# Appendix. Effective masses and warping at a degenerate band extremum

## A.1 Premises and result

Electrons are treated as independent particles with a Bloch Hamiltonian $H(\mathbf k)$ that includes spin. The indices $a,b,c$ run over the Cartesian axes $x,y,z$. We write $H_0=H(0)$, and $H^a=\partial H/\partial k_a$ and $H^{ab}=\partial^2H/\partial k_a\partial k_b$ for the derivatives at $\mathbf k=0$. The premises are the following.

- **P1.** $H(\mathbf k)$ is a finite Hermitian matrix in an orthonormal basis and is analytic in $\mathbf k$ near the origin.
- **P2.** $H_0$ has an $N$-fold level $E_0$ with orthonormal eigenvectors $u_1,\dots,u_N$, separated by a gap from its other levels.
- **P3.** Inversion acts as a $\mathbf k$-independent unitary matrix $\Pi$ with $\Pi H(\mathbf k)\Pi^\dagger=H(-\mathbf k)$, and all the $u_n$ have the same parity.
- **P4** (for the cubic formula). Each proper rotation $R$ of the cube acts as a $\mathbf k$-independent unitary matrix $T_R$ with $T_RH(\mathbf k)T_R^\dagger=H(R\mathbf k)$. Time reversal is a symmetry that takes $\mathbf k$ to $-\mathbf k$. The level is a $\Gamma_8$ quartet: $N=4$, and the rotations act on it as the spin-3/2 rotation matrices, up to a sign.

For a unit vector $\mathbf q$, the curvature and the directional mass of a branch $\nu$ are defined by

$$E''_\nu(\mathbf q)=\frac{d^2E_\nu(\lambda\mathbf q)}{d\lambda^2}\bigg|_{\lambda=0},\qquad m_\nu(\mathbf q)=\frac{\hbar^2}{E''_\nu(\mathbf q)} .$$

The result has two parts. First, under P1–P3 there are Hermitian $N\times N$ matrices $M^{ab}=M^{ba}$ such that the curvatures along $\mathbf q$ are the eigenvalues of

$$\sum_{n'}\Big(\sum_{ab}q_aq_b\,M^{ab}_{nn'}\Big)\xi_{n'}=E''\,\xi_n . \tag{A1}$$

Second, for a $\Gamma_8$ quartet the bands form two twofold branches, which to second order in $k$ are

$$E_\mp(\mathbf k)=E_0+\kappa\Big[\gamma_1k^2\mp2\sqrt{\gamma_2^2k^4+3(\gamma_3^2-\gamma_2^2)\,\Omega(\mathbf k)}\,\Big]. \tag{A2}$$

Here $\kappa=\tfrac12\hbar^2/m_e$, with $m_e$ the electron mass, the Luttinger parameters $\gamma_1,\gamma_2,\gamma_3$ are real pure numbers, and

$$\Omega(\mathbf k)=k_x^2k_y^2+k_y^2k_z^2+k_z^2k_x^2 .$$

The masses along the cube edge and the body diagonal are

$$\frac{m_\mp[100]}{m_e}=\frac1{\gamma_1\mp2|\gamma_2|},\qquad \frac{m_\mp[111]}{m_e}=\frac1{\gamma_1\mp2|\gamma_3|}. \tag{A3}$$

The signs are chosen for a conduction minimum, where the upper sign labels the heavy branch. For a valence maximum we count energies and curvatures downward. In atomic units and with $E_0=0$, (A2) then reads $E_\mp=-\tfrac12\big[\gamma_1k^2\mp2\sqrt{\cdots}\,\big]$ with the same radicand, and (A3) is unchanged.

## A.2 First route: derivatives of the eigenvalue equation

### The curvature matrix

Fix $\mathbf q$ and put $\mathbf k=\lambda\mathbf q$. Then

$$H=H_0+\lambda H_1+\tfrac12\lambda^2H_2+\dots,\qquad H_1=\sum_aq_aH^a,\qquad H_2=\sum_{ab}q_aq_bH^{ab}.$$

By Rellich's theorem, a Hermitian matrix that is analytic in one real parameter has eigenvalues and eigenvectors that can be chosen analytic in that parameter, also through a degeneracy. Each branch that starts at $E_0$ therefore has expansions

$$E=E_0+\lambda E'+\tfrac12\lambda^2E''+\dots,\qquad \psi=\psi_0+\lambda\psi_1+\tfrac12\lambda^2\psi_2+\dots,$$

where $\psi_0=\sum_n\xi_nu_n$ with coefficients that may depend on $\mathbf q$. Differentiating $H\psi=E\psi$ once and twice at $\lambda=0$ gives

$$(H_0-E_0)\psi_1+(H_1-E')\psi_0=0, \tag{A4}$$

$$(H_0-E_0)\psi_2+2(H_1-E')\psi_1+(H_2-E'')\psi_0=0. \tag{A5}$$

Let $P=\sum_n|u_n\rangle\langle u_n|$ and $Q=1-P$. Differentiating the inversion relation of P3 gives $\Pi H^a\Pi^\dagger=-H^a$. Since $\Pi P=\pm P$ with one sign for the whole level, $PH^aP$ equals its own negative, and so

$$PH^aP=0 . \tag{A6}$$

Applying $P$ to (A4) now gives $E'=0$ and leaves the $\xi_n$ undetermined. Applying $Q$ fixes the part of $\psi_1$ outside the level:

$$Q\psi_1=\sum_{a,n}q_a\xi_n\,u_n^a ,$$

where $u_n^a$ is the solution in the range of $Q$ of the Sternheimer equation

$$(H_0-E_0)\,u_n^a=-QH^au_n .$$

By P2, $H_0-E_0$ is invertible on that range. Hence $u_n^a=GH^au_n$, with

$$G=\sum_{j}\frac{|v_j\rangle\langle v_j|}{E_0-\varepsilon_j},$$

the sum running over the eigenvectors $v_j$ of $H_0$ with energies $\varepsilon_j\ne E_0$.

Next take the scalar product of (A5) with $u_n$. The term in $\psi_2$ vanishes because $u_n$ is an eigenvector of $H_0$ at $E_0$. The unknown part $P\psi_1$ drops out by (A6). What remains is

$$\langle u_n|H_2|\psi_0\rangle+2\langle u_n|H_1|Q\psi_1\rangle=E''\xi_n .$$

Insert $\psi_0$ and $Q\psi_1$, and symmetrise in $a$ and $b$, which is allowed because $q_aq_b$ is symmetric. This gives (A1) with

$$M^{ab}_{nn'}=\langle u_n|\,H^{ab}+H^aGH^b+H^bGH^a\,|u_{n'}\rangle . \tag{A7}$$

Each $M^{ab}$ is Hermitian, since $G$, $H^a$ and $H^{ab}$ are. The $N$ branches have orthonormal vectors $\psi_0$, so they supply all $N$ eigenvalues of (A1). The first part of the result is proved.

### A $t_{2g}$ conduction minimum

To evaluate (A7) we take a model cubic perovskite oxide with lattice constant $a_{\rm L}$. Cations occupy a simple cubic lattice and carry the three $t_{2g}$ orbitals $d_{yz},d_{zx},d_{xy}$. We label each by the normal to its plane and write $|x\rangle,|y\rangle,|z\rangle$. An anion lies at the midpoint of each bond and carries the two $p$ orbitals perpendicular to that bond. The orbital polarised along $a$ on the bond along $b$ is $p_{ab}$. Each of the nine orbitals of a cell carries two spin states.

The model has five assumed energies: a cation–anion hopping $V$, a cation–cation hopping $t$, an anion–anion coupling $w$, an anion depth $D$ and a spin–orbit splitting $\Delta$. Bloch phases refer to the atomic positions, and a factor $i$ is absorbed in each $p$ orbital. For $a,b,c$ all different, the spin-independent matrix elements are

$$\begin{aligned}
\langle c|H|c\rangle&=2t\,(1-\cos k_ca_{\rm L}),\\
\langle c|H|p_{ab}\rangle&=2\sin(k_ba_{\rm L}/2)\,V,\\
\langle p_{ab}|H|p_{ab}\rangle&=-D,\\
\langle p_{ab}|H|p_{ac}\rangle&=w\cos(k_ba_{\rm L}/2)\cos(k_ca_{\rm L}/2).
\end{aligned}\tag{A8}$$

Elements not fixed by (A8) and Hermiticity are zero. On the cation we add

$$H_{\rm so}=\frac\Delta3\,(1-\boldsymbol\ell\cdot\boldsymbol\sigma),\qquad (\ell_c)_{ab}=-i\epsilon_{cab},$$

where $\boldsymbol\sigma$ are the Pauli matrices and $\boldsymbol\ell$ is an angular momentum 1 acting on $|x\rangle,|y\rangle,|z\rangle$.

At $\mathbf k=0$ the cation and anion orbitals decouple. The operator $\boldsymbol\ell\cdot\boldsymbol\sigma$ equals $1$ for total angular momentum 3/2 and $-2$ for total angular momentum 1/2. The levels are thus a quartet at $E_0=0$, a doublet at $\Delta$, and twelve anion states at $-D\pm w$. We take $\Delta>0$ and $D>|w|$ and count the anion states as filled, so that the quartet is the lowest empty level at $\mathbf k=0$. The $d$ orbitals are even and the $p$ orbitals odd, so P1–P3 hold. The Clebsch–Gordan coefficients give the quartet states

$$\begin{aligned}
u_{3/2}&=-\tfrac1{\sqrt2}\big(|x\rangle+i|y\rangle\big)\!\uparrow,\\
u_{1/2}&=-\tfrac1{\sqrt6}\big(|x\rangle+i|y\rangle\big)\!\downarrow+\sqrt{\tfrac23}\,|z\rangle\!\uparrow,\\
u_{-1/2}&=\tfrac1{\sqrt6}\big(|x\rangle-i|y\rangle\big)\!\uparrow+\sqrt{\tfrac23}\,|z\rangle\!\downarrow,\\
u_{-3/2}&=\tfrac1{\sqrt2}\big(|x\rangle-i|y\rangle\big)\!\downarrow .
\end{aligned}\tag{A9}$$

Consider $\tfrac12\sum_{ab}k_ak_bM^{ab}$, whose eigenvalues are the second-order energies. The term $H^{ab}$ of (A7) contributes $ta_{\rm L}^2k_c^2$ to the diagonal element of orbital $c$. The first derivatives come from the sine in (A8) and connect $|c\rangle$ to $p_{ab}$ with amplitude $Va_{\rm L}k_b$. They have no element between cation states, so the doublet does not contribute to the terms in $G$. On each anion pair $(p_{ab},p_{ac})$,

$$G=\begin{pmatrix}D&-w\\-w&D\end{pmatrix}^{-1}=\frac1{D^2-w^2}\begin{pmatrix}D&w\\w&D\end{pmatrix}.$$

The diagonal entries return an electron to the orbital it left, through $p_{ab}$ or $p_{ba}$, with weight $k_b^2+k_a^2$. The off-diagonal entries carry it from $|c\rangle$ through $p_{ab}$ and $p_{ac}$ to $|b\rangle$, with weight $k_bk_c$. Both terms of (A7) are therefore matrix elements, between the states (A9), of one spin-independent operator $W$:

$$W_{aa}=Ak_a^2+B\,(k^2-k_a^2),\qquad W_{ab}=Ck_ak_b\quad(a\ne b), \tag{A10}$$

$$A=ta_{\rm L}^2,\qquad B=\frac{V^2a_{\rm L}^2D}{D^2-w^2},\qquad C=\frac{V^2a_{\rm L}^2w}{D^2-w^2}. \tag{A11}$$

### The secular equation

Three representative elements are

$$\begin{aligned}
\langle u_{3/2}|W|u_{3/2}\rangle&=\tfrac12(W_{xx}+W_{yy}),\\
\langle u_{3/2}|W|u_{1/2}\rangle&=-\tfrac1{\sqrt3}(W_{xz}-iW_{yz}),\\
\langle u_{3/2}|W|u_{-1/2}\rangle&=-\tfrac1{2\sqrt3}(W_{xx}-W_{yy}-2iW_{xy}).
\end{aligned}$$

The others follow from (A9) in the same way. In the order of (A9),

$$\frac12\sum_{ab}k_ak_bM^{ab}=\begin{pmatrix}f+g&-s&r&0\\-s^*&f-g&0&r\\r^*&0&f-g&s\\0&r^*&s^*&f+g\end{pmatrix}, \tag{A12}$$

with

$$f=\tfrac13(A+2B)k^2,\qquad g=\tfrac16(A-B)(k_x^2+k_y^2-2k_z^2),$$

$$r=\frac{(B-A)(k_x^2-k_y^2)+2iCk_xk_y}{2\sqrt3},\qquad s=\frac{Ck_z(k_x-ik_y)}{\sqrt3}.$$

Subtract $E$ from the diagonal and divide the matrix into $2\times2$ blocks. The off-diagonal blocks are $r$ and $r^*$ times the unit matrix and commute with the diagonal ones. The determinant is then that of the product of the diagonal blocks minus $|r|^2$ times the unit matrix. That product is $(f-E)^2-g^2-|s|^2$ times the unit matrix, so the secular equation is

$$\big[(f-E)^2-g^2-|r|^2-|s|^2\big]^2=0 .$$

Each of its two roots is double. Collecting the terms in $(A-B)^2$ and in $C^2$ gives

$$g^2+|r|^2+|s|^2=\tfrac19(A-B)^2(k^4-3\Omega)+\tfrac13\Omega C^2 .$$

The roots $E=f\mp\sqrt{g^2+|r|^2+|s|^2}$ are therefore (A2), with

$$\gamma_1=\frac{A+2B}{3\kappa},\qquad\gamma_2=\frac{A-B}{6\kappa},\qquad\gamma_3=\frac{C}{6\kappa}. \tag{A13}$$

Since $\Omega=0$ along $[100]$ and $\Omega=k^4/3$ along $[111]$, the square root in (A2) equals $|\gamma_2|k^2$ and $|\gamma_3|k^2$ on these lines. This gives (A3).

## A.3 Second route: spectral projector and invariants

### An analytic matrix for the group of bands

This route expands no individual eigenvector and uses no orbital model. Draw a counterclockwise circle $\mathcal C$ in the complex energy plane that encloses $E_0$, with all other levels of $H_0$ outside it. Eigenvalues are continuous in $\mathbf k$, so for small $k$ the circle encloses $N$ of them and meets none. The projector on these $N$ bands,

$$P(\mathbf k)=\frac1{2\pi i}\oint_{\mathcal C}\big[z-H(\mathbf k)\big]^{-1}dz ,$$

is analytic in all three components of $\mathbf k$, because the integrand is analytic in them at every point of the circle.

Let $U$ be the matrix whose columns are the $u_n$. The overlap $\Lambda(\mathbf k)=U^\dagger P(\mathbf k)U$ is the unit matrix at $\mathbf k=0$. Near the origin it is therefore positive definite and has an analytic inverse square root. Define

$$\Phi(\mathbf k)=P(\mathbf k)\,U\,\Lambda(\mathbf k)^{-1/2},\qquad h(\mathbf k)=\Phi^\dagger H(\mathbf k)\,\Phi .$$

Then $\Phi^\dagger\Phi=1$, and the columns of $\Phi$ span the range of $P(\mathbf k)$. Thus $h(\mathbf k)$ is an analytic Hermitian $N\times N$ matrix whose eigenvalues are the $N$ band energies.

A symmetry $T_R$ maps the level onto itself, so $T_RU=U\tau_R$ with a unitary $N\times N$ matrix $\tau_R$. The contour integral gives $P(R\mathbf k)=T_RP(\mathbf k)T_R^\dagger$. It follows in turn that $\Lambda(R\mathbf k)=\tau_R\Lambda(\mathbf k)\tau_R^\dagger$, that $\Phi(R\mathbf k)=T_R\Phi(\mathbf k)\tau_R^\dagger$, and that

$$h(R\mathbf k)=\tau_R\,h(\mathbf k)\,\tau_R^\dagger . \tag{A14}$$

The same steps apply to inversion and, with an antiunitary operator, to time reversal. For inversion $\tau=\pm1$ by P3, so $h$ is even in $\mathbf k$. Its Taylor series is

$$h(\mathbf k)=E_0+\frac12\sum_{ab}k_ak_bM^{ab}+O(k^4), \tag{A15}$$

where $M^{ab}$ is now defined as $\partial^2h/\partial k_a\partial k_b$ at the origin.

By Weyl's inequality, the ordered eigenvalues of two Hermitian matrices differ by no more than the norm of their difference. On the ray $\mathbf k=\lambda\mathbf q$ the bands are consequently $E_0+\tfrac12\lambda^2\mu_\nu+O(\lambda^4)$, where the $\mu_\nu$ are the eigenvalues of $\sum_{ab}q_aq_bM^{ab}$. The curvatures are the $\mu_\nu$, which is (A1).

### Counting the invariants

Now add P4, and let $J_x,J_y,J_z$ be the spin-3/2 matrices. A sign in $\tau_R$ cancels in (A14), so $\mathbf J$ transforms as a vector under the proper rotations. The real vector space of Hermitian $4\times4$ matrices splits into tensors of rank 0, 1, 2 and 3. These are traceless symmetrised products of the $J_a$ for nonzero rank, and their dimensions are 1, 3, 5 and 7.

Time reversal commutes with the rotations, and the quartet is irreducible. By Schur's lemma it acts there as the time reversal of a spin 3/2, up to a phase. It reverses $\mathbf J$ and hence changes the sign of the tensors of odd rank. Because it takes $h(\mathbf k)$ to $h(-\mathbf k)=h(\mathbf k)$, ranks 1 and 3 are absent from $h$. Six matrices remain: the unit matrix and the five of rank 2.

The quadratic forms in $\mathbf k$ also consist of a rank-0 and a rank-2 part. Under the cubic rotations both six-dimensional spaces split as $\mathrm A_1+\mathrm E+\mathrm T_2$, with irreducible parts of dimensions 1, 2 and 3. For a rotation by $\theta$ their common character is

$$\chi(\theta)=2+2\cos\theta+2\cos2\theta .$$

The group contains the identity ($\chi=6$), eight threefold rotations ($\chi=0$), six fourfold rotations ($\chi=0$) and nine twofold rotations ($\chi=2$). By character orthogonality, the number of independent quadratic terms that satisfy (A14) is the mean of $\chi^2$ over the group,

$$\frac{6^2+9\cdot2^2}{1+8+6+9}=3 .$$

A cubic rotation permutes the components of $\mathbf k$ and of $\mathbf J$ in the same way and with the same signs. The three independent terms in

$$h^{(2)}=\kappa\Big[\gamma_1k^2-2\gamma_2\sum_ak_a^2\big(J_a^2-\tfrac54\big)-2\gamma_3\sum_{a<b}k_ak_b\{J_a,J_b\}\Big] \tag{A16}$$

are therefore invariant, and by the count they exhaust the quadratic part of $h$. Here $\{X,Y\}=XY+YX$. The prefactors define $\gamma_1,\gamma_2,\gamma_3$, which are real because $h$ is Hermitian.

### Eigenvalues from anticommutation

Order the basis as $J_z=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$, with Condon–Shortley phases. The five rank-2 matrices are then Kronecker products of Pauli matrices:

$$\begin{aligned}
X_1&=(J_x^2-J_y^2)/\sqrt3=\sigma_x\otimes1,\\
X_2&=J_z^2-\tfrac54=\sigma_z\otimes\sigma_z,\\
X_3&=\{J_y,J_z\}/\sqrt3=\sigma_z\otimes\sigma_y,\\
X_4&=\{J_z,J_x\}/\sqrt3=\sigma_z\otimes\sigma_x,\\
X_5&=\{J_x,J_y\}/\sqrt3=\sigma_y\otimes1 .
\end{aligned}$$

Each is traceless and squares to the unit matrix. Any two anticommute in one factor and commute in the other, so $\{X_i,X_j\}=2\delta_{ij}$.

Using $\sum_a(J_a^2-\tfrac54)=0$, we rewrite (A16) as

$$h^{(2)}=\kappa\Big[\gamma_1k^2-2\sum_i\phi_iX_i\Big],$$

where

$$\phi_1=\tfrac{\sqrt3}2\gamma_2(k_x^2-k_y^2),\qquad\phi_2=\tfrac12\gamma_2(2k_z^2-k_x^2-k_y^2),$$

$$(\phi_3,\phi_4,\phi_5)=\sqrt3\,\gamma_3\,(k_yk_z,\;k_zk_x,\;k_xk_y).$$

In the square of $\sum_i\phi_iX_i$ the cross terms cancel, leaving $\sum_i\phi_i^2$ times the unit matrix. A traceless Hermitian $4\times4$ matrix with this square has the eigenvalues $\pm(\sum_i\phi_i^2)^{1/2}$, each twice. The identity

$$\tfrac34(k_x^2-k_y^2)^2+\tfrac14(2k_z^2-k_x^2-k_y^2)^2=k^4-3\Omega \tag{A17}$$

gives

$$\sum_i\phi_i^2=\gamma_2^2(k^4-3\Omega)+3\Omega\gamma_3^2 . \tag{A18}$$

This is the radicand of (A2). The second route thus yields (A2), and with it (A3), for every quartet that satisfies P1–P4.

## A.4 Warping and the absence of a mass tensor

By (A17), $\Omega/k^4$ lies between $0$ and $1/3$. The radicand (A18), divided by $k^4$, is then a weighted mean of $\gamma_2^2$ and $\gamma_3^2$, and the masses (A3) are the extremes over all directions when the curvatures are positive. All curvatures are positive if and only if

$$\gamma_1>2\max(|\gamma_2|,|\gamma_3|). \tag{A19}$$

Along $[110]$, $\Omega=k^4/4$, so

$$\frac{m_e}{m_\mp[110]}=\gamma_1\mp\sqrt{\gamma_2^2+3\gamma_3^2}\,. \tag{A20}$$

For $\gamma_2^2\ne\gamma_3^2$ the masses depend on direction and the surfaces of constant energy are warped.

A band has an inverse mass tensor when its second-order energy is a quadratic form in $\mathbf k$. If all the $M^{ab}$ commute, a common eigenbasis gives $N$ such forms. For the quartet, suppose that one band, however it is labelled, is a quadratic form. By (A2) the radicand is then the square of a quadratic form $\varphi(\mathbf k)$. The radicand is invariant under cubic rotations, so each rotation takes $\varphi$ to $\pm\varphi$. Thus $\varphi$ vanishes or spans a one-dimensional representation. In $\mathrm A_1+\mathrm E+\mathrm T_2$ the single such representation is spanned by $k^2$, so the radicand is a multiple of $k^4$ and $\gamma_2^2=\gamma_3^2$. Conversely, this equality makes both branches isotropic parabolas.

The bands of a $\Gamma_8$ quartet therefore have mass tensors if and only if $\gamma_2^2=\gamma_3^2$. The mean of the two branches, $E_0+\kappa\gamma_1k^2$, is a quadratic form for any values of the parameters.

## A.5 The two routes applied to the model

A proper cubic rotation acts on $|x\rangle,|y\rangle,|z\rangle$ as on a vector, multiplied by the sign of the permutation it induces on the axes. On the states (A9) it therefore acts as a spin-3/2 rotation up to that sign. The elements (A8) come from real hoppings that respect the cubic symmetry, and $H_{\rm so}$ is invariant under rotations and time reversal. The model thus satisfies P4, and both routes apply. With (A13), the matrices (A12) and (A16) agree entry by entry.

We take the lattice constant of cubic SrTiO$_3$, $a_{\rm L}$ = 3.905 Å (compiled room-temperature value, listed by Zhang 2017). The assumed energies are $V$ = 1.2 eV, $D$ = 3 eV, $w$ = 0.6 eV, $t$ = 0.04 eV and $\Delta$ = 0.03 eV. The numbers that follow rest on these assumptions and belong to the model.

Equation (A11) gives $A$ = 0.610 eV Å$^2$, $B$ = 7.62 eV Å$^2$ and $C$ = 1.52 eV Å$^2$. From (A13), $\gamma_1$ = 1.387, $\gamma_2$ = −0.307 and $\gamma_3$ = 0.0667. These satisfy (A19), so the quartet is a local minimum.

The table compares the masses from (A2), in units of $m_e$, with the values $\kappa k^2/E$ obtained by diagonalising the full Hamiltonian of the model at $ka_{\rm L}$ = 0.001.

| Direction | $\Omega/k^4$ | Heavy, (A2) | Heavy, full matrix | Light, (A2) | Light, full matrix |
|---|---|---|---|---|---|
| $[100]$ | 0 | 1.292 | 1.292 | 0.4997 | 0.4997 |
| $[210]$ | 0.16 | 1.069 | 1.069 | 0.5436 | 0.5436 |
| $[110]$ | 1/4 | 0.9437 | 0.9437 | 0.5830 | 0.5830 |
| $[111]$ | 1/3 | 0.7974 | 0.7974 | 0.6575 | 0.6575 |

The largest relative difference between corresponding entries is 8 × 10⁻⁶.

The second route can be used without (A13). Inverting (A3) with the diagonalised masses along $[100]$ and $[111]$ gives $\gamma_1$ = 1.387, $|\gamma_2|$ = 0.307 and $|\gamma_3|$ = 0.0667. Equation (A20) then predicts the masses 0.9437 $m_e$ and 0.5830 $m_e$ along $[110]$, in agreement with the table.

The plot below shows the two masses from (A2), with $\gamma_1$ = 1.387, $\gamma_2$ = −0.307 and $\gamma_3$ = 0.0667, as $\mathbf q$ turns by an angle $\vartheta$ from the cube edge $[001]$ through $[111]$ to $[110]$; the points are the full-matrix values of the table. Since $|\gamma_2|>|\gamma_3|$, the branches lie farthest apart along the cube edge and closest along the body diagonal. Between these two directions the warping lowers the heavy mass from 1.29 $m_e$ to 0.797 $m_e$ and raises the light mass from 0.500 $m_e$ to 0.658 $m_e$.

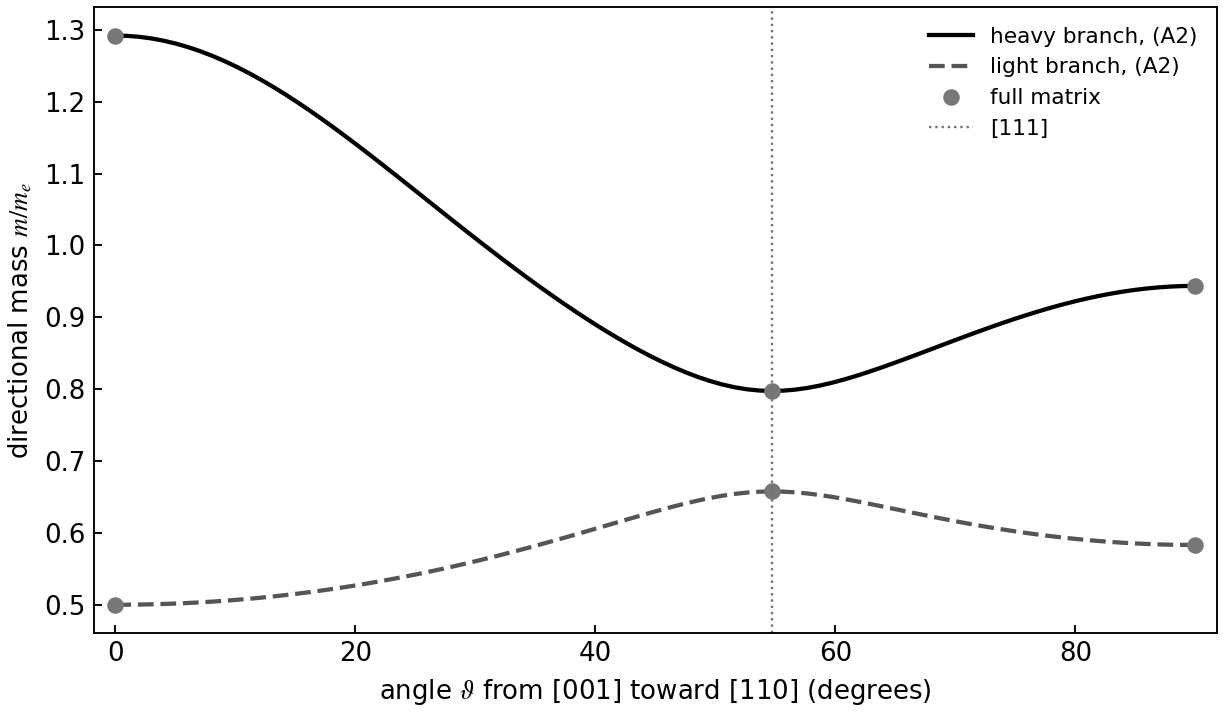

If the heavy branch had an inverse mass tensor, the sum of $m_e/m$ over three orthogonal directions would be its trace and would not depend on the frame. The sum is 2.32 for the cube axes and 2.89 for the frame $[110]$, $[1\bar10]$, $[001]$. The two values differ, so this branch has no such tensor.

## A.6 What each route assumes

**The first route** obtains (A1) from P1–P3, with Rellich's theorem supplying the expansion along each ray. Inversion enters through the single condition (A6), so the derivation holds for any level with $PH^aP=0$. Without that condition, (A4) makes the slopes $E'$ the eigenvalues of $PH_1P$. Neither cubic symmetry nor time reversal is used for (A1) and (A7). The input is the first and second derivatives of $H$ and the solutions of the Sternheimer equation, three for each state of the level, and these determine the curvatures in every direction.

To reach (A2), the first route assumes in addition the Hamiltonian (A8), with spin-independent hopping and with spin–orbit coupling confined to the cation site. It proves (A2) for that model and delivers the three parameters, with their signs in the basis (A9).

The gap premise P2 for the quartet requires $\Delta\ne0$, although $\Delta$ does not appear in (A13). At $\Delta=0$ the level is sixfold, and (A1) gives the eigenvalues of $W$, each twice. Along $[100]$ these are $Ak^2$, $Bk^2$ and $Bk^2$. The heavy mass is then $\kappa m_e/A$ = 6.25 $m_e$, whereas for any $\Delta>0$ it is $\kappa m_e/[A+(B-A)/3]$ = 1.29 $m_e$. The limits $k\to0$ and $\Delta\to0$ therefore do not commute in this model.

**The second route** obtains (A1) from the same premises P1–P3. It uses the gap to draw the contour and inversion to make $h(\mathbf k)$ even, which also shows that the remainder in (A2) is of order $k^4$. For (A2) it assumes P4 in place of a model: the cubic rotations, time reversal and the $\Gamma_8$ character of the level. It proves that three real constants suffice, whatever the orbitals and however strong the spin–orbit coupling, provided the quartet is isolated. It leaves their values open. The curvatures along $[100]$ and $[111]$ fix $\gamma_1$, $|\gamma_2|$ and $|\gamma_3|$, and the second-order energies do not fix the signs of $\gamma_2$ and $\gamma_3$, which enter (A2) squared.